Unscreened Coulomb mobility from interface charge

Conventions and premises

SI units are used. q > 0 is the elementary charge, k_B is Boltzmann's constant, and permittivities are absolute, ε = ε_r ε_0. The semiconductor, of permittivity ε_s, fills the half-space z > 0. The oxide, of permittivity ε_ox, fills z < 0. Both are isotropic dielectrics. Positions r, R and wave vectors k, Q lie in the plane of the interface; the same letters denote their magnitudes. The Fourier transform in the plane is f(Q) = ∫ f(r) exp(−iQ·r) d²r.

P1. Static point charges ±q lie in the plane z = 0, at independent, uniformly distributed positions. Their total sheet density is N_i. No other scatterer is included.
P2. The electrons occupy one isotropic parabolic subband, E = ħ²k²/(2m), with sheet density n_s and degeneracy g (spin times valleys). Collisions conserve spin and valley.
P3. Transport obeys the Boltzmann equation, linearised in the driving field. Its condition is kℓ ≫ 1, with ℓ the mean free path.
P4. The channel is thin: the electrons move in the plane z = 0.
P5. The electrons do not screen the charges.
P6. Scattering is treated to first order in the potential (golden rule, Born approximation).
P7. The electrons are nondegenerate.

Problems 1 to 5 derive the mobility. Problems 6 to 9 give its temperature law and turn P4, P5 and P6 into inequalities. Problems 10 and 11 apply it to a model of a 4H-SiC channel.

Problem 1. One charge between two dielectrics

A charge sq, with s = ±1, sits at the origin. Find the potential energy of an electron, in Fourier space and in the plane z = 0.

Solution. For z ≠ 0 the potential φ obeys Laplace's equation, which after the transform reads ∂²φ/∂z² = Q²φ. The solution that is continuous at z = 0 and decays on both sides is φ = B exp(−Q|z|).

The charge is a sheet density sq δ(r), whose transform is sq. By Gauss's law this equals the jump of the normal displacement:

ε_s QB + ε_ox QB = sq.

The two permittivities enter through their sum. Define ε_av = (ε_s + ε_ox)/2, so that B = sq/(2ε_av Q). The electron's potential energy U = −qφ is

U(Q, z) = −s V(Q) exp(−Q|z|),  V(Q) = q²/(2ε_av Q).  (1)

The transform of 1/r is 2π ∫₀^∞ J₀(Qr) dr = 2π/Q, with J₀ the Bessel function. Hence in the plane z = 0

U(r) = −s q²/(4π ε_av r).  (2)

This is Coulomb's law with the arithmetic mean of the two permittivities.

Problem 2. Many charges at random

An area A with periodic boundary conditions holds N_i A charges, with signs s_j at positions R_j. Find the mean squared matrix element between plane waves k and k′ ≠ k.

Solution. The normalised states are exp(ik·r)/√A. By P4 the potential is taken at z = 0, and by P5 it is the sum of the bare potentials (1). Shifting a charge to R_j multiplies its transform by exp(−iQ·R_j). With Q = k′ − k the matrix element is

M = −[V(Q)/A] Σ_j s_j exp(−iQ·R_j).

Its squared modulus is a double sum:

|M|² = [V(Q)/A]² Σ_j Σ_l s_j s_l exp[−iQ·(R_j − R_l)].

Each of the N_i A terms with j = l equals 1. For j ≠ l the positions are independent, so the average factorises. Each factor is the mean of a plane wave over A, which vanishes for Q ≠ 0. Therefore

⟨|M|²⟩ = N_i V(Q)²/A.  (3)

The signs have dropped out. N_i is the density of positive charges plus the density of negative charges, so an interface with zero net charge still scatters. The component Q = 0 shifts all levels equally and causes no transitions.

Problem 3. The transport time

A weak uniform field F acts along the channel. Solve the linearised Boltzmann equation and express the relaxation time as an integral over the scattering angle θ.

Solution. The golden rule (P6) and (3) give the transition rate

W(k, k′) = (2π/ħ) [N_i V(Q)²/A] δ(E − E′).

It is symmetric in k and k′, so the Pauli factors cancel between scattering in and scattering out. Write the distribution as f₀(E) + f₁(k), with f₀ the equilibrium part and f₀′ = df₀/dE. The force is −qF and the velocity is v = ħk/m. To first order in F,

−q (F·v) f₀′ = Σ_k′ W(k, k′) [f₁(k′) − f₁(k)].

Try

f₁ = q τ(E) (F·v) f₀′.  (4)

The collisions are elastic, so τ and f₀′ come out of the sum, which then contains F·(v′ − v). Resolve v′ into a part v cos θ along v and a part of size v sin θ across it. W is even in θ, so the transverse part cancels. The right side becomes −f₁ Σ_k′ W (1 − cos θ), and (4) solves the equation if

1/τ = Σ_k′ W(k, k′) (1 − cos θ).

Spin and valley are conserved, so the sum carries no factor g. Since k′ dk′ = m dE′/ħ², it becomes [Am/(4π²ħ²)] ∫ dE′ ∫ dθ. The delta function removes the energy integral:

1/τ = [m N_i/(2πħ³)] ∫₀^2π V(Q)² (1 − cos θ) dθ.  (5)

Problem 4. Energy dependence of the transport time

Evaluate (5) for the potential (1). Find kℓ, with ℓ = vτ.

Solution. For elastic scattering Q = 2k sin(θ/2), so Q² = 2k²(1 − cos θ). Then

V(Q)² (1 − cos θ) = q⁴/(8 ε_av² k²).

The weight 1 − cos θ cancels the forward singularity of V². All angles contribute equally to momentum relaxation, and the integral needs no cut-off. It gives a factor 2π:

1/τ = m q⁴ N_i/(8 ħ³ ε_av² k²).

Insert k² = 2mE/ħ². The mass cancels:

τ(E) = C E,  C = 16 ħ ε_av²/(q⁴ N_i).  (6)

The transport time is proportional to the kinetic energy. Since kv = 2E/ħ, the quantity that P3 requires to be large is

kℓ = 2Eτ/ħ = 32 ε_av² E²/(q⁴ N_i).  (7)

Problem 5. The mobility

Find the mobility μ = j/(q n_s F), where j is the current per unit width, first for any degeneracy and then under P7. State P7 as an inequality.

Solution. The current is −qg ∫ v f₁ d²k/(2π)². Insert (4). The angular mean of the squared velocity component along F is v²/2 = E/m, and the density of states per unit area is the constant D = gm/(2πħ²). So

j = (q² D F/m) ∫₀^∞ E τ(E) (−f₀′) dE,  n_s = D ∫₀^∞ f₀ dE,

and

μ = (q/m) ∫₀^∞ E τ(E) (−f₀′) dE / ∫₀^∞ f₀ dE.  (8)

With τ = CE the numerator is C ∫ E² (−f₀′) dE. Integration by parts turns it into 2C ∫ E f₀ dE; the boundary terms vanish. Thus

μ = 2qC Ē/m,

where Ē is the mean kinetic energy per electron.

Put t = E/(k_BT) and λ = exp(E_F/(k_BT)), with the Fermi level E_F measured from the subband bottom. For λ < 1 the Fermi function expands as f₀ = λ exp(−t) − λ² exp(−2t) + …. With N_2 = D k_BT = g m k_BT/(2πħ²), term-by-term integration gives

n_s = N_2 (λ − λ²/2 + …),  n_s Ē = N_2 k_BT (λ − λ²/4 + …).

To first order in n_s/N_2, therefore,

Ē = k_BT [1 + n_s/(4N_2)].  (9)

P7 means n_s ≪ N_2. In that limit λ = n_s/N_2 and Ē = k_BT. Inserting C from (6) gives the unscreened Coulomb mobility under P1 to P7:

μ₀ = 32 ħ ε_av² k_BT/(m q³ N_i).  (10)

Equivalently μ₀ = q τ(2k_BT)/m. The current samples the transport time at twice the mean energy, because (8) weights each energy with an extra factor E. Below, E = 2k_BT serves as the reference energy.

Problem 6. Scaling, and a rule for modified rates

(a) How does μ₀ depend on temperature and electron density?
(b) Let the rate 1/τ of (6) be multiplied by a factor G(E). Find the nondegenerate mobility.
(c) Find G when V(Q) is multiplied by a factor Φ(Q).

Solution. (a) At fixed N_i, m and ε_av, μ₀ grows linearly with T: the transport time is proportional to E, and the mean of E is proportional to T. Neither n_s nor g appears in (10). If the density of charged centres changes with temperature while m and ε_av stay fixed, then

d ln μ₀/d ln T = 1 − d ln N_i/d ln T.

The linear law thus requires constant N_i.

(b) Put τ = CE/G and f₀ = λ exp(−t) into (8), and divide by (10):

μ/μ₀ = (1/2) ∫₀^∞ [t² exp(−t)/G(t k_BT)] dt.  (11)

For G = 1 the integral equals 2 and μ = μ₀. If G < 1 at all energies, then μ > μ₀.

(c) By Problem 4 the integrand of (5) is independent of θ when Φ = 1. Hence G is the plain angular mean of Φ²:

G = (1/π) ∫₀^π Φ(2k sin(θ/2))² dθ.  (12)

Problem 7. How thin is thin?

Lift P4 and keep the other premises. Confine the electrons by an infinite barrier at z = 0 and the potential energy qF_s z for z > 0, with a uniform field F_s and no image force. The mass along z is m_z. Use the trial envelope χ(z) = (b³/2)^(1/2) z exp(−bz/2). Find b, the mean depth z̄ and the rate factor.

Solution. The envelope is normalised, and z̄ = ∫ z χ² dz = 3/b. The kinetic energy is [ħ²/(2m_z)] ∫ (dχ/dz)² dz = ħ²b²/(8m_z). The subband bottom lies above the conduction band edge at the interface by

E₀ = ħ²b²/(8m_z) + 3qF_s/b.

Setting dE₀/db = 0 gives

b = (12 m_z q F_s/ħ²)^(1/3),  E₀ = 9qF_s/(2b).  (13)

The matrix element now contains the mean of exp(−Qz) from (1) over the density χ²:

Φ(Q) = (b³/2) ∫₀^∞ z² exp[−(b + Q)z] dz = (1 + Q/b)^(−3).

By (12),

G_z = (1/π) ∫₀^π [1 + (2k/b) sin(θ/2)]^(−6) dθ.  (14)

G_z < 1 for k > 0, so finite thickness raises the mobility. For small Q, Φ ≈ 1 − Qz̄, and Q is at most 2k. P4 therefore means kz̄ ≪ 1.

In the opposite limit k ≫ b, small angles dominate (14). Replace 2 sin(θ/2) by θ and extend the integral to infinity: G_z ≈ b/(5πk). Then τ ∝ E^(3/2), and at fixed b the mobility grows as T^(3/2).

Problem 8. When is screening weak?

Lift P5 and keep the other premises. Let the electron sheet respond locally and linearly to the total potential energy U_tot, through the Boltzmann factor. Find the screened potential and the rate factor.

Solution. The local density is n_s exp[−U_tot/(k_BT)], so its first-order change is δn = −n_s U_tot/(k_BT). The induced charge lies in the plane z = 0. By (1) it adds V(Q) δn to the potential energy of an electron:

U_tot = U + V(Q) δn = U − (Q_s/Q) U_tot,

Q_s = q² n_s/(2 ε_av k_BT).  (15)

Solving gives U_tot = U Q/(Q + Q_s). Hence Φ = Q/(Q + Q_s), and by (12)

G_s = (1/π) ∫₀^π {sin(θ/2)/[sin(θ/2) + Q_s/(2k)]}² dθ.  (16)

G_s < 1, so screening raises the mobility. G_s tends to 1 as Q_s/k tends to 0, and P5 means Q_s ≪ k. Since Q_s is proportional to n_s, this is a condition of low electron density.

Problem 9. When does first order suffice?

Lift P6 and keep the other premises. Solve the two-dimensional Schrödinger equation for the potential (2), let the centres scatter independently, and find the rate factor.

Solution. Define

η = −s m q²/(4π ε_av ħ² k),  η² = E_B/E,  E_B = m q⁴/(32π² ε_av² ħ²).  (17)

The Schrödinger equation becomes (∇² + k² − 2kη/r) Ψ = 0. For a wave incident along x put Ψ = exp(ikx) w(ρ), with ρ = k(r − x) = kr(1 − cos θ). In two dimensions |∇ρ|² = 2kρ/r, ∇²ρ = k/r and ∂ρ/∂x = −ρ/r. After division by 2k/r,

ρ d²w/dρ² + (1/2 − iρ) dw/dρ − ηw = 0.

This is Kummer's equation in the variable iρ. The solution that is smooth on the forward axis ρ = 0 is the confluent hypergeometric function w = ₁F₁(−iη; 1/2; iρ). Its standard expansion for large ρ has the two leading parts

w ≈ √π exp(πη/2) [ρ^(iη)/Γ(1/2 + iη) + exp(iρ − iπ/4) ρ^(−iη − 1/2)/Γ(−iη)].

Multiplied by exp(ikx), the first part is the incident wave. The second is an outgoing wave with phase kr and amplitude proportional to r^(−1/2). The differential cross-section, a length in two dimensions, is r times the squared modulus of the second part divided by that of the first. Use |Γ(1/2 + iη)|² = π/cosh(πη) and |Γ(−iη)|² = π/[η sinh(πη)]:

dσ/dθ = η tanh(πη)/[k (1 − cos θ)].

This is even in η, so attractive and repulsive centres again scatter equally. The momentum relaxation rate is

1/τ = N_i v ∫₀^2π (dσ/dθ)(1 − cos θ) dθ = (2πħN_i/m) η tanh(πη).

For π|η| ≪ 1 it reduces to 2π²ħN_i η²/m = q⁴N_i/(16 ħ ε_av² E). This reproduces (6) without the golden rule. The ratio of the full rate to the first-order rate is

G_B = tanh(πη)/(πη).  (18)

G_B < 1, so first order overestimates the scattering. P6 means π|η| ≪ 1, that is E ≫ π²E_B. In the opposite limit G_B ≈ 1/(π|η|), so τ ∝ E^(1/2) and the mobility grows as T^(1/2).

Problem 10. A model 4H-SiC channel in weak inversion

Model an n-channel on the Si face of p-type 4H-SiC under a dry oxide, at T = 300 K and n_s = 10¹⁰ cm⁻². The band gap is the compiled value E_g = 3.26 eV (Deguchi 2016; temperature not stated), used here at T. The other parameters are assumed, so all results belong to the model:

semiconductor permittivity ε_s = 10 ε_0;
oxide permittivity ε_ox = 4 ε_0;
masses m = 0.4 m_e and m_z = 0.3 m_e, with m_e the free electron mass;
degeneracy g = 6;
acceptor density N_A = 10¹⁷ cm⁻³, fully ionised in the depletion layer;
bulk Fermi level δ = 0.2 eV above the valence band edge.

Find the band bending ψ, the surface field and the channel depth in the depletion approximation. Check weak inversion, defined here by a peak electron concentration below N_A.

Solution. The depletion layer holds N_d = (2ε_s N_A ψ/q)^(1/2) acceptors per unit area. Take the confining field from this charge: F_s = qN_d/ε_s.

In the bulk the conduction band edge lies E_g − δ above the Fermi level. At the interface it is lower by qψ, and the subband bottom lies E₀ above it. By Problem 5 the Fermi level, measured from the subband bottom, is k_BT ln(n_s/N_2). Hence

qψ = E_g − δ + E₀ + k_BT ln(n_s/N_2).  (19)

Here k_BT = 25.9 meV and N_2 = 1.30 × 10¹³ cm⁻². E₀ depends on ψ through F_s and (13). Solving (19) numerically gives

ψ = 3.00 V,  N_d = 1.82 × 10¹² cm⁻²,  F_s = 0.330 MV/cm,

E₀ = 128 meV,  b = 1.16 nm⁻¹,  z̄ = 2.59 nm.

The electron concentration n_s χ² peaks at z = 2/b, with the value 2b n_s exp(−2) = 3.14 × 10¹⁶ cm⁻³. This is below N_A, so the channel is in weak inversion. The electron charge left out of F_s is the fraction n_s/N_d = 0.0055 of the depletion charge. Over the depth z̄ the depletion field falls by the fraction z̄N_A/N_d = 0.014.

Problem 11. Coulomb mobility of the model channel

Describe the dry-oxide interface by an assumed density N_i = 10¹² cm⁻² of charged centres, fixed charges and charged traps together, independent of temperature.

(a) Evaluate (10) at 300 K and at 400 K. Find the N_i for which it gives 100 cm²/(V s) at 300 K.
(b) At 300 K, test P4 to P7 and find the mobility when each is lifted in turn.
(c) Test P3.

Solution. (a) The mean permittivity is ε_av = 7.0 ε_0. At the reference energy 2k_BT = 51.7 meV, (6) gives τ = 8.15 fs. From (10),

μ₀ = 35.8 cm²/(V s) at 300 K.

The slope is μ₀/T = 0.119 cm²/(V s K), so (10) gives 47.8 cm²/(V s) at 400 K. The product μ₀N_i is constant at fixed T. The value 100 cm²/(V s) therefore corresponds to N_i = 3.58 × 10¹¹ cm⁻².

(b) At the reference energy k = 0.737 nm⁻¹. Equation (15) gives Q_s = 0.00500 nm⁻¹, and (17) gives E_B = 111 meV. Each line below lists the quantity that the premise requires to be small, taken at the reference energy where it depends on k. It then lists the mobility ratio with that one premise lifted, from (9) for P7 and from the full thermal average (11) for the others.

P7, degeneracy: n_s/N_2 = 7.7 × 10⁻⁴;  μ/μ₀ = 1.0002.
P5, screening, with (16): Q_s/k = 0.0068;  μ/μ₀ = 1.02.
P6, higher orders, with (18): π|η| = 4.60;  μ/μ₀ = 4.34.
P4, thickness, with (14): kz̄ = 1.91;  μ/μ₀ = 11.4.

The weakly inverted model channel satisfies P7 and P5. It does not satisfy P6 or P4, since π|η| and kz̄ both exceed 1. A sheet scattering to all orders has μ = 155 cm²/(V s). The channel of finite depth, scattering to first order, has μ = 407 cm²/(V s). Each ratio was derived with the other premises kept, so the ratios are not factors to be multiplied. None of them contains N_i, so all four corrected mobilities remain proportional to 1/N_i.

The first-order transport time of the sheet, τ = CE, is compared in the figure with CE/G_B from (18) and CE/G_z from (14), as functions of energy at N_i = 10¹² cm⁻² and b = 1.16 nm⁻¹. Both corrections lengthen τ: scattering to all orders matters most at low energy, where it gives τ ∝ E^(1/2), and finite depth at high energy, where τ approaches the E^(3/2) law. The two corrected curves cross below the reference energy 2k_BT = 51.7 meV, so depth is the larger correction at the energies that carry most of the current at 300 K.

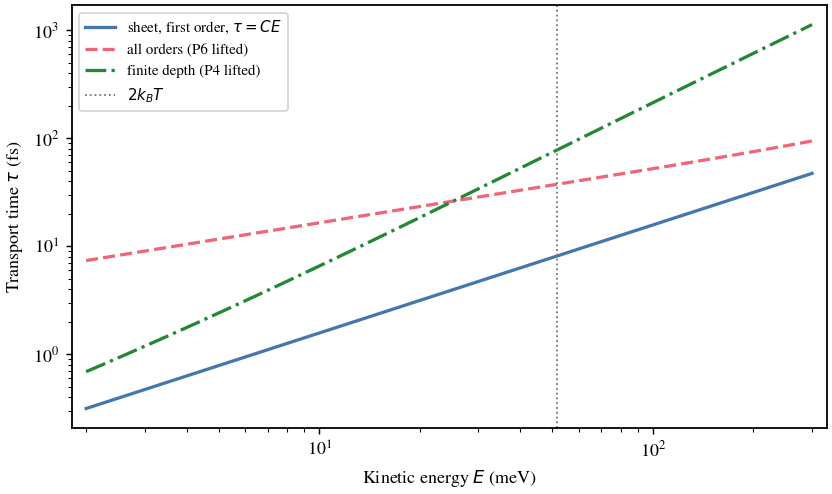

(c) For the sheet in first order, (7) gives kℓ = 1.28 at the reference energy, which does not meet kℓ ≫ 1 at this N_i. With the finite depth included, the rate at that energy is multiplied by G_z = 0.104. Then kℓ = 12.3, which exceeds 10.

For the model Si-face channel at 300 K, the thin, unscreened, first-order formula (10) thus gives 35.8 cm²/(V s). This lies below each of the four corrected values, and the largest single correction comes from the depth of the channel.